# Stability and jitter enhancement of a sampled delay-locked loop

A delay-locked loop aligns the output edges of a DRAM with its clock. Once per cycle it measures how late an edge is and corrects a fraction $K$ of that error. The derivation below establishes two results:

- The loop removes an initial misalignment exactly when $0<K<2$.
- If the path delay carries white noise of variance $s^2$, the steady delay error has variance $2s^2/(2-K)$. This is larger than $s^2$ for every stable gain.

## Premises and conventions

**Timing.** The reference clock has period $T$ and no jitter. Reference edge $n$ enters the delay path at time $nT$ and should leave it at $(n+M)T$, where $M$ is a fixed positive integer. The actual output time is

$$t_n=(n+M)T+e_n .$$

The quantity $e_n$ is the total delay error of edge $n$. A positive $e_n$ means a late edge.

**Two parts of the error.** The error is written as

$$e_n=x_n+w_n . \tag{1}$$

Here $x_n$ is the setting error: the fixed path delay plus the adjustable delay, minus the target $MT$. The term $w_n$ is the random delay that edge $n$ picks up on its way.

**Noise.** The $w_n$ have zero mean and variance $s^2>0$, and they are uncorrelated from one cycle to the next. The initial setting error $x_0$ is a fixed number. No particular probability distribution is assumed.

**Correction.** The detector measures $e_n$ without error. The adjustable delay is continuous, stays within its range, and changes by $-Ke_n$ before edge $n+1$ enters the adjustable section. The gain $K$ is real and constant. Hence

$$x_{n+1}=x_n-Ke_n . \tag{2}$$

The correction derived from edge $n$ therefore acts first on edge $n+1$. It cannot change edge $n$, which has already left.

## Step 1: the loop equation

Insert (1) into (2):

$$x_{n+1}=x_n-K(x_n+w_n)=(1-K)x_n-Kw_n .$$

With the abbreviation $a=1-K$ this becomes

$$x_{n+1}=a\,x_n-Kw_n . \tag{3}$$

The two terms show the two effects of the loop. The factor $a$ acts on the old setting error. The term $-Kw_n$ writes the noise of one edge into the setting used for the next.

## Step 2: the stability range

Take the mean of (3). Since $w_n$ has zero mean, the mean setting error $m_n$ obeys $m_{n+1}=a\,m_n$ with $m_0=x_0$. Repeated use gives

$$m_n=a^n x_0 . \tag{4}$$

The loop is called stable if $m_n\to0$ for every initial error $x_0$. By (4) this requires $|a|<1$, and that condition is also sufficient. Written out,

$$-1<1-K<1\quad\Longleftrightarrow\quad 0<K<2 . \tag{5}$$

The gain determines the form of the transient:

- For $0<K<1$, $a$ is positive and the mean error shrinks without changing sign.
- For $K=1$, $a=0$ and the mean error vanishes after one correction.
- For $1<K<2$, $a$ is negative and the mean error changes sign each cycle while it shrinks.
- For $K=0$ the mean error stays at $x_0$. For $K=2$ it alternates between $x_0$ and $-x_0$.
- For $K<0$ or $K>2$, $|a|>1$ and any nonzero initial error grows in magnitude.

## Step 3: the variance of the setting error

Let $V_n$ be the variance of $x_n$. By (3), $x_n$ is built from $x_0$ and the earlier noise values $w_0,\dots,w_{n-1}$. The new value $w_n$ is uncorrelated with all of these, so $x_n$ and $w_n$ are uncorrelated. The variance of the sum in (3) is then the sum of the variances:

$$V_{n+1}=a^2V_n+K^2s^2,\qquad V_0=0 . \tag{6}$$

Applying (6) repeatedly from $V_0=0$ gives a geometric sum,

$$V_n=K^2s^2\sum_{j=0}^{n-1}a^{2j}.$$

For $0<K<2$ we have $a^2<1$, and the sum equals $(1-a^{2n})/(1-a^2)$. The denominator factors as

$$1-a^2=(1-a)(1+a)=K(2-K).$$

Therefore

$$V_n=\frac{K\,s^2}{2-K}\left(1-a^{2n}\right)\;\longrightarrow\;V_\infty=\frac{K\,s^2}{2-K}. \tag{7}$$

This is the variance that the loop itself adds by reacting to noise.

The stability condition must be checked before (7) is used. For $K<0$ the sum in $V_n$ diverges, because $a^2>1$, so no steady variance exists. For $K=2$, (6) becomes $V_{n+1}=V_n+4s^2$, and the variance grows linearly with the number of cycles.

## Step 4: the total delay error

The total error is $e_n=x_n+w_n$, and its two parts are uncorrelated by Step 3. Their variances add:

$$\operatorname{Var}(e_n)=V_n+s^2 .$$

In the steady state,

$$\sigma_e^2=s^2\left(\frac{K}{2-K}+1\right)=s^2\,\frac{K+2-K}{2-K},$$

and so

$$\boxed{\;\sigma_e^2=\frac{2s^2}{2-K},\qquad 0<K<2\;} \tag{8}$$

The rms error is larger than $s$ by the factor $\sqrt{2/(2-K)}$. This factor tends to 1 as $K\to0$ and diverges as $K\to2$.

The case $K=1$ shows the mechanism directly. Equation (3) then reads $x_{n+1}=-w_n$, so $e_{n+1}=w_{n+1}-w_n$. The loop subtracts the noise of the previous edge, which the new edge does not contain. Two uncorrelated contributions remain, with total variance $2s^2$, in agreement with (8).

## Step 5: which noise frequencies are amplified

The loop responds differently to slow and fast delay variations. To see this, eliminate $x_n$ from (3) by setting $x_n=e_n-w_n$:

$$e_{n+1}-w_{n+1}=a(e_n-w_n)-Kw_n .$$

Since $a+K=1$,

$$e_{n+1}=a\,e_n+w_{n+1}-w_n . \tag{9}$$

Let the noise be a sampled sinusoid $w_n=e^{i\theta n}$, where $i$ is the imaginary unit and the exponential base is not the error $e_n$. The angle $\theta$ is the phase advance per cycle, so the frequency is $\theta/(2\pi T)$ with $0\le\theta\le\pi$. In a stable loop the transient decays and the response has the form $e_n=H(\theta)e^{i\theta n}$. Inserting both into (9) and dividing by $e^{i\theta(n+1)}$ gives

$$H(\theta)=\frac{1-e^{-i\theta}}{1-a\,e^{-i\theta}},\qquad
|H(\theta)|^2=\frac{2(1-\cos\theta)}{1+a^2-2a\cos\theta}. \tag{10}$$

At $\theta=0$ the response is zero: the loop removes a constant delay shift. Amplification means $|H|^2>1$. The denominator in (10) is positive for $|a|<1$, so this condition is

$$2-2\cos\theta>1+a^2-2a\cos\theta
\quad\Longleftrightarrow\quad
1-a^2>2(1-a)\cos\theta .$$

Division by $2(1-a)$, which is positive because $1-a=K>0$, yields

$$\cos\theta<\frac{1+a}{2}=1-\frac K2 . \tag{11}$$

Noise below the angle $\theta_x=\arccos(1-K/2)$ is attenuated, and noise above it is amplified. At the upper end, $\theta=\pi$, the power gain is $4/(2-K)^2$.

White noise has equal power at all $\theta$, so its output variance is $s^2$ times the average of $|H|^2$ over a full period of $\theta$. By Parseval's theorem this average is the sum of the squared impulse-response coefficients. Equation (9) gives these coefficients as $1$ for the current noise value and $-Ka^{j-1}$ for the value $j\ge1$ cycles earlier. Hence

$$\frac{1}{2\pi}\int_{-\pi}^{\pi}|H(\theta)|^2\,d\theta
=1+K^2\sum_{j=1}^{\infty}a^{2(j-1)}
=1+\frac{K}{2-K}=\frac{2}{2-K}.$$

The frequency description thus reproduces (8). For white noise, the amplification above $\theta_x$ outweighs the attenuation below it.

## Step 6: the jitter of the output period

A circuit timed by successive output edges responds to their spacing

$$P_n=t_{n+1}-t_n=T+e_{n+1}-e_n .$$

Its variance needs the covariance of neighbouring errors. Multiply (9) by $e_n$ and average in the steady state, where all means are zero. The new noise value $w_{n+1}$ is uncorrelated with $e_n$. From (1), the average of $e_nw_n$ is $s^2$. Thus

$$\langle e_{n+1}e_n\rangle=a\sigma_e^2-s^2
=s^2\,\frac{2(1-K)-(2-K)}{2-K}
=-\frac{K\,s^2}{2-K}. \tag{12}$$

The negative sign means that the loop tends to follow a late edge by an early one. The period variance is

$$\sigma_P^2=2\sigma_e^2-2\langle e_{n+1}e_n\rangle
=2s^2\,\frac{2+K}{2-K}. \tag{13}$$

With a frozen delay setting, $P_n=T+w_{n+1}-w_n$ and the variance is $2s^2$. The loop therefore multiplies the period variance by $(2+K)/(2-K)$. This exceeds the factor $2/(2-K)$ for the delay error, because the negative covariance in (12) adds to the variance of a difference.

## Step 7: choosing the gain

Suppose the mean setting error must fall from $|x_0|$ to at most $\delta$, with $0<\delta<|x_0|$. For $0<|a|<1$, (4) requires $|a|^N|x_0|\le\delta$. Taking logarithms and dividing by the negative number $\ln|a|$ gives

$$N\ge\frac{\ln(|x_0|/\delta)}{-\ln|1-K|} . \tag{14}$$

Between $K=0$ and $K=1$, a larger gain reduces $|a|$ and shortens the settling, but it raises the variance (8). This is the trade-off between acquisition speed and jitter.

Gains above 1 offer no compensation within this model. The gains $K$ and $2-K$ have the same $|a|$ and hence the same settling count. Their error variances are $2s^2/(2-K)$ and $2s^2/K$. For $K<1$ the first is smaller, so the lower gain gives less jitter at equal settling speed.

If the rms error may not exceed a limit $\sigma_{\max}>s$, (8) bounds the gain directly:

$$K\le 2\left(1-\frac{s^2}{\sigma_{\max}^2}\right),\qquad 0<K<2 .$$

## Numerical illustration: a DRAM output-alignment loop

Consider a model loop clocked at 800 MHz, with one correction per clock cycle. The period is $T=$ 1.25 ns. The assumed parameters are a gain $K=$ 0.25, an rms white delay noise $s=$ 4 ps and an initial setting error $x_0=$ 80 ps. The mean setting error is required to fall to $\delta=$ 1 ps.

**Stability and settling.** The factor per cycle is $a=1-K=$ 0.750, so the loop is stable. Equation (14), rounded up to a whole number, gives $N=$ 16 cycles, or 20 ns.

**Delay error.** By (7), the noise written into the delay setting has an rms value of 1.51 ps. By (8), the total rms delay error is

$\sigma_e=s\sqrt{2/(2-K)}=$ 4.28 ps.

The loop has increased the rms error by 6.90 percent over the noise of the path alone.

**Frequency range.** The boundary $\theta_x$ corresponds to 64.3 MHz. Delay noise below this frequency is attenuated. Noise between it and half the clock frequency, 400 MHz, is amplified.

Three loop gains, $K=$ 0.25, 0.5 and 1, are compared by their power gain $|H|^2$ from (10), plotted against the noise frequency at a fixed clock frequency of 800 MHz. A larger $K$ attenuates slow delay noise more strongly and up to a higher frequency, but it also amplifies fast noise more, with the largest power gain at half the clock frequency.

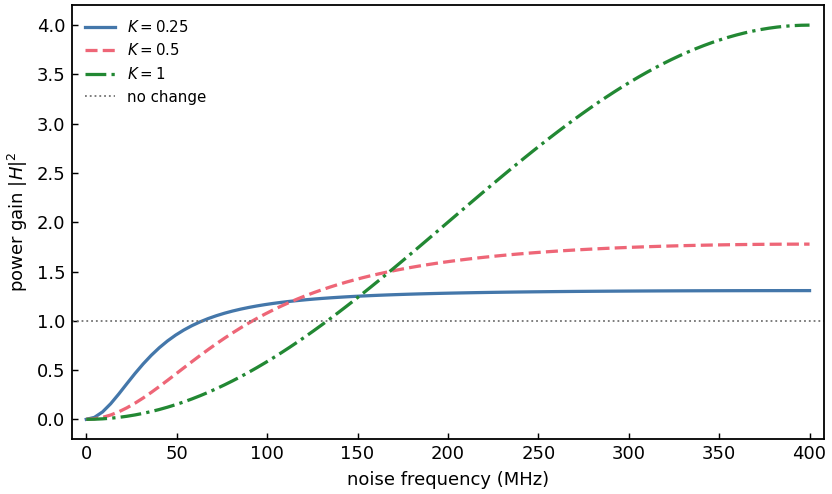

**Effect of the gain.** The table applies (8) and (13) to three gains with the same path noise.

| Gain $K$ | $\lvert 1-K\rvert$ | rms delay error (ps) | rms period jitter (ps) |
|---|---|---|---|
| 0.25 | 0.750 | 4.28 | 6.41 |
| 1 | 0 | 5.66 | 9.80 |
| 1.75 | 0.750 | 11.3 | 21.9 |

The first and third gains settle equally fast, but the third gives 2.65 times the rms delay error of the first. For these model parameters, the lowest gain in the table meets the settling requirement in 16 cycles and has the smallest jitter of the three.